Barrier field and gate leakage beyond pinch-off in Al₀.₁₅Ga₀.₈₅N/GaN

PROBLEM

A metal gate of area S = 10⁻⁴ cm² lies on an undoped Al₀.₁₅Ga₀.₈₅N barrier of thickness d = 20 nm. The barrier is grown along the c axis on an undoped GaN buffer of thickness L = 4 µm. A two-dimensional electron gas of sheet density n_s forms at the interface and is connected to a grounded source. The gate voltage is V, and q is the positive elementary charge.

The following parameters are assumed, so the numerical results belong to this model and are not properties of the alloy:

• a low net polarisation charge σ at the interface, positive and independent of bias, with σ/q = 8 × 10¹² cm⁻²;
• a barrier permittivity ε = 10 ε₀;
• a Schottky barrier Φ = 1.0 eV, measured from the Fermi level of the gate to the conduction-band edge of the barrier;
• a downward step ΔE = 0.3 eV of the conduction-band edge from the barrier into GaN;
• an effective mass m = 0.2 mₑ in both the barrier and the electron gas, mₑ being the free-electron mass.

The static permittivity of GaN along c is ε_b = 10.4 ε₀ (compiled value, Ioffe Institute, 300 K).

Use four premises.

1. The layers are laterally uniform, so fields depend on depth alone. The barrier holds no charge, and the charge at the interface consists of σ and the electron gas.
2. The gas is a sheet of zero thickness. It has one parabolic, spin-degenerate subband, whose bottom is the GaN conduction-band edge at the interface. Occupations are zero-temperature step functions.
3. Leakage is elastic tunnelling from a deep Fermi sea in the gate, with transverse momentum conserved. It is treated in the WKB approximation without image force. Electrons that have tunnelled drain to ground without storing charge.
4. The net charge below the interface is zero.

(a) Find the threshold (pinch-off) voltage V_T, and find n_s and the barrier field F as functions of V.

(b) Derive the leakage current density J as a function of F.

(c) Evaluate n_s, F and J at V = −1 V, −2 V, V_T, −4 V and −6 V. Find the gate current beyond pinch-off.

(d) Find how V_T and the current beyond pinch-off change if the barrier is thickened to 30 nm, or if instead σ/q is raised to an assumed 9 × 10¹² cm⁻².

(e) Drop premise 4. Let the charge-free buffer end on a grounded conducting layer that holds the GaN band edge there at the Fermi level of the source. Find F and J at V = −6 V.

SOLUTION

The depth z runs from the gate at z = 0 to the interface at z = d. The field F is counted positive when it points from the interface towards the gate. The buffer field F_b is counted positive in the same direction. Electron energies are measured from the Fermi level of the source, and J is the magnitude of the current density.

Step 1. The field from Gauss's law

Stop and predict: a more negative gate drives electrons out of the gas. Does the barrier field rise or fall, and can it do so without limit?

The barrier holds no charge, so F is uniform across it. A pillbox around the interface encloses the charge σ − qn_s per unit area. The flux εF leaves through its upper face and the flux ε_bF_b enters through its lower face. With no field below the whole structure, a second pillbox gives ε_bF_b = Q_b, where Q_b is the net charge per unit area below the interface. The polarisation charge on the gate side of the barrier lies outside both boxes. Hence

εF = σ − qn_s + Q_b.   (1)

Premise 4 sets Q_b = 0, which leaves

F = (σ − qn_s)/ε.   (2)

Each electron removed uncovers positive charge whose field lines end on the gate, so F rises. Since n_s cannot be negative, F cannot exceed

F_sat = σ/ε = (0.0128 C/m²)/(8.85 × 10⁻¹¹ C/(V m)) = 1.45 × 10⁸ V/m,

or 1.45 MV/cm.

Step 2. The link to the gate voltage

Stop and predict: follow the conduction-band edge from the gate into the GaN. Which four energies fix its height at the interface?

The Fermi level of the gate lies at −qV. The band edge starts Φ above it, falls by qFd across the barrier and steps down by ΔE. On the GaN side of the interface it therefore lies at

U = −qV + Φ − ΔE − qFd.   (3)

Inserting (2) gives

U = q(V_T − V) + q²n_s d/ε,   (4)

where

V_T = (Φ − ΔE)/q − F_sat d = 0.700 V − 2.90 V = −2.20 V.

For the gas, the number of transverse wave vectors per unit area is d²k/(2π)². In terms of the transverse kinetic energy t = ħ²k²/(2m), this is m dt/(2πħ²). Two spin states then give the density of states

D = m/(πħ²) = 8.35 × 10¹³ cm⁻² eV⁻¹.

States are filled up to zero energy, so n_s = −DU when U < 0, and n_s = 0 when U ≥ 0.

Step 3. The two sides of threshold

Stop and predict: can the gas hold any electrons when V ≤ V_T?

It cannot. For V ≤ V_T, a positive n_s would make U positive by (4), whereas a filled subband requires U < 0. For V > V_T an empty subband is equally impossible, because (4) would then give U < 0. Thus V_T is the threshold voltage.

Above threshold, put U = −n_s/D into (4) and solve for n_s. With the length δ = ε/(q²D) = 0.661 nm,

n_s = ε(V − V_T)/[q(d + δ)],
F = F_sat − (V − V_T)/(d + δ),   for V > V_T.   (5)

Below threshold,

n_s = 0,  F = F_sat,  U = q(V_T − V),   for V ≤ V_T.   (6)

At V = 0, the ratio (V − V_T)/(d + δ) is (2.20 V)/(20.7 nm) = 1.06 MV/cm. Equation (5) then gives n_s = 5.87 × 10¹² cm⁻² and F = 0.385 MV/cm. Each volt of reverse bias adds 0.484 MV/cm until the gas is empty.

Beyond that point, (6) shows that U rises by as much as the Fermi level of the gate does. The whole barrier is lifted in energy without changing its shape. This completes part (a).

Step 4. The tunnelling current

Stop and predict: an electron at the Fermi level of the gate faces a band edge that starts Φ above it and falls with slope qF. If qFd > Φ, does the tunnelling distance depend on d?

It does not, because the electron reaches the band edge at z = Φ/(qF), inside the barrier. At F_sat this distance is 6.91 nm.

Now take an electron of energy w below the Fermi level of the gate, with transverse kinetic energy t in the barrier. It faces a triangular barrier of height Φ + u, where u = w + t. Its decay constant is κ = √[2m(Φ + u − qFz)]/ħ. Integrating 2κ from z = 0 to the turning point z = (Φ + u)/(qF) gives the WKB transmission

Θ(u) = exp[−4√(2m) (Φ + u)^(3/2)/(3ħqF)].

Each transverse mode carries the current (2q/h)Θ dw, spin included, provided that the final states are empty. Step 2 gave m dt/(2πħ²) modes per unit area. At fixed u the energy w runs from 0 to u, so the double integral over w and t reduces to

J = [qm/(2π²ħ³)] ∫ u Θ(u) du.   (7)

Expand the exponent to first order in u:

Θ(u) ≈ exp(−B/F) exp(−u/E₀),

B = 4√(2m) Φ^(3/2)/(3ħq),  E₀ = ħqF/[2√(2mΦ)].

The integral of u exp(−u/E₀) from zero to infinity is E₀². The mass cancels from the prefactor, leaving the Fowler–Nordheim law

J = aF² exp(−B/F),  a = q³/(16π²ħΦ).   (8)

The data give a = 1.54 × 10⁻⁶ A/V² and B = 30.55 MV/cm.

The barrier is triangular for u < qFd − Φ, and the final states are empty for w < −qV. Call the smaller of these two bounds u_max. Extending the integral to infinity requires x = u_max/E₀ ≫ 1, since the part of the expanded integral beyond u_max is the fraction (1 + x)exp(−x). Among the voltages of part (c), x is smallest at −1 V, where it is 38.9.

At F_sat, E₀ = 31.6 meV. Numerical integration of (7) up to u_max, with the exponent unexpanded, gives 0.957 times the value of (8). The values of J below are those of (8), which answers part (b).

Step 5. The current against voltage

Stop and predict: the gate goes from −4 V to −6 V. By what factor does J change?

In (8) the voltage enters through F alone, and by (6) F is the same at both voltages. The factor is 1. Equations (5), (6) and (8) give:

V (V) | n_s (cm⁻²) | F (MV/cm) | J (A/cm²)
−1 | 3.20 × 10¹² | 0.869 | 6.33 × 10⁻¹⁰
−2 | 5.22 × 10¹¹ | 1.35 | 4.42 × 10⁻⁴
−2.20 | 0 | 1.45 | 0.00221
−4 | 0 | 1.45 | 0.00221
−6 | 0 | 1.45 | 0.00221

Between −1 V and threshold, the field grows by a factor of 1.67 and the current by a factor of 3.49 × 10⁶. Beyond threshold the current density stays at

J_sat = (1.54 × 10⁻⁶ A/V²) × (1.448 × 10⁶ V/cm)² × exp(−21.10) = 0.00221 A/cm².

The gate current asked for in part (c) is

I_sat = S J_sat = (10⁻⁴ cm²) × (0.00221 A/cm²) = 221 nA.

Step 6. What sets the height of the plateau

Stop and predict: does a thicker barrier lower the saturated current?

It does not. Neither F_sat = σ/ε nor the constants a and B contain d, and a thicker barrier still satisfies qF_sat d > Φ. With d = 30 nm the threshold moves to −3.64 V, so the same plateau is reached at a more negative voltage.

A larger σ does change the plateau. Differentiating the logarithm of (8) gives

d(ln J)/d(ln F) = 2 + B/F,   (9)

which equals 23.1 at F_sat. With σ/q = 9 × 10¹² cm⁻² and the original thickness, F_sat rises by 12.5 % to 1.63 MV/cm. The threshold moves to −2.56 V, and the saturated current grows by a factor of 13.2. This answers part (d).

Step 6 is illustrated by plotting J from (5), (6) and (8) against V for the original structure (d = 20 nm, σ/q = 8 × 10¹² cm⁻²), for d = 30 nm and for σ/q = 9 × 10¹² cm⁻², with all other parameters fixed and premise 4 in force. Each curve climbs steeply with reverse bias and turns flat at its own threshold. The thicker barrier reaches the same plateau at a more negative voltage, whereas the larger σ lifts the plateau by a factor of 13.2.

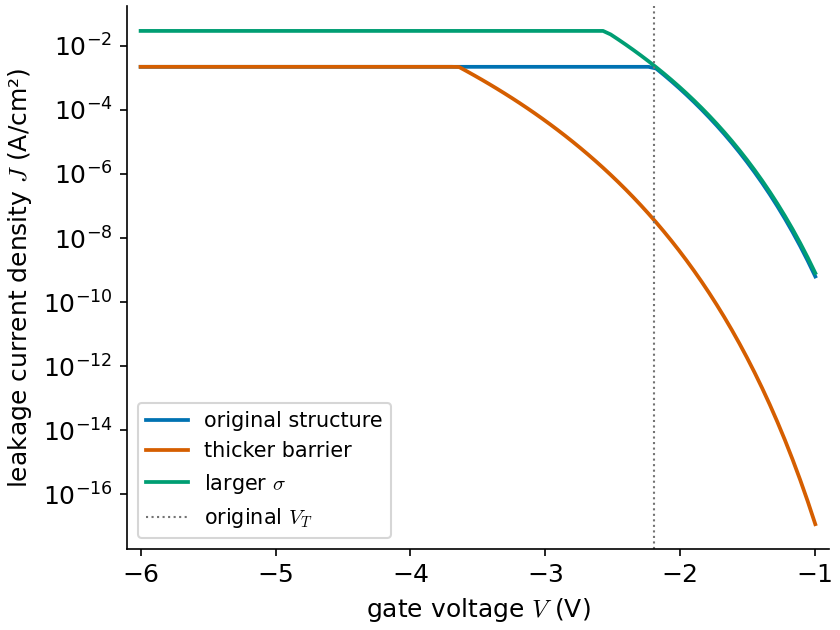

Step 7. Where the extra voltage goes

Stop and predict: with a grounded layer under the buffer, the voltage beyond threshold is shared between barrier and buffer. Which takes more, and is the plateau still flat?

For V ≤ V_T the gas is empty. The band edge falls linearly from U at the interface to zero at the grounded layer, so U = qF_bL. At U = 0 the buffer field vanishes, and the threshold keeps its value from Step 2. Equations (1) and (3) become

ε(F − F_sat) = ε_bF_b,

F_bL + (F − F_sat)d = V_T − V.

Eliminating F_b gives

F = F_sat + (V_T − V)/(d + εL/ε_b),   for V ≤ V_T.   (10)

Here d + εL/ε_b = 3866 nm, and the buffer takes 99.5 % of the voltage beyond threshold. The field still rises, by 0.00259 MV/cm per volt, a slope 187 times smaller than that of (5). As L → ∞ at fixed V, (10) reduces to the flat plateau of (6).

At V = −6 V,

F − F_sat = (3.80 V)/(3866 nm) = 0.00984 MV/cm.

The answer to part (e) is therefore F = 1.46 MV/cm and, from (8), J = 0.00258 A/cm². The field lies 0.680 % above F_sat, and the current lies 16.9 % above J_sat.

Stop and predict: how small must the charge below the interface be for each quantity to count as saturated?

With n_s = 0, equation (1) gives (F − F_sat)/F_sat = Q_b/σ. By (9), the relative change of J is, to first order, 2 + B/F_sat times as large. Under premises 1 to 3, the barrier field beyond pinch-off thus stays near σ/ε when |Q_b|/σ ≪ 1, and the vertical leakage stays near J_sat under the stricter condition (2 + B/F_sat)|Q_b|/σ ≪ 1.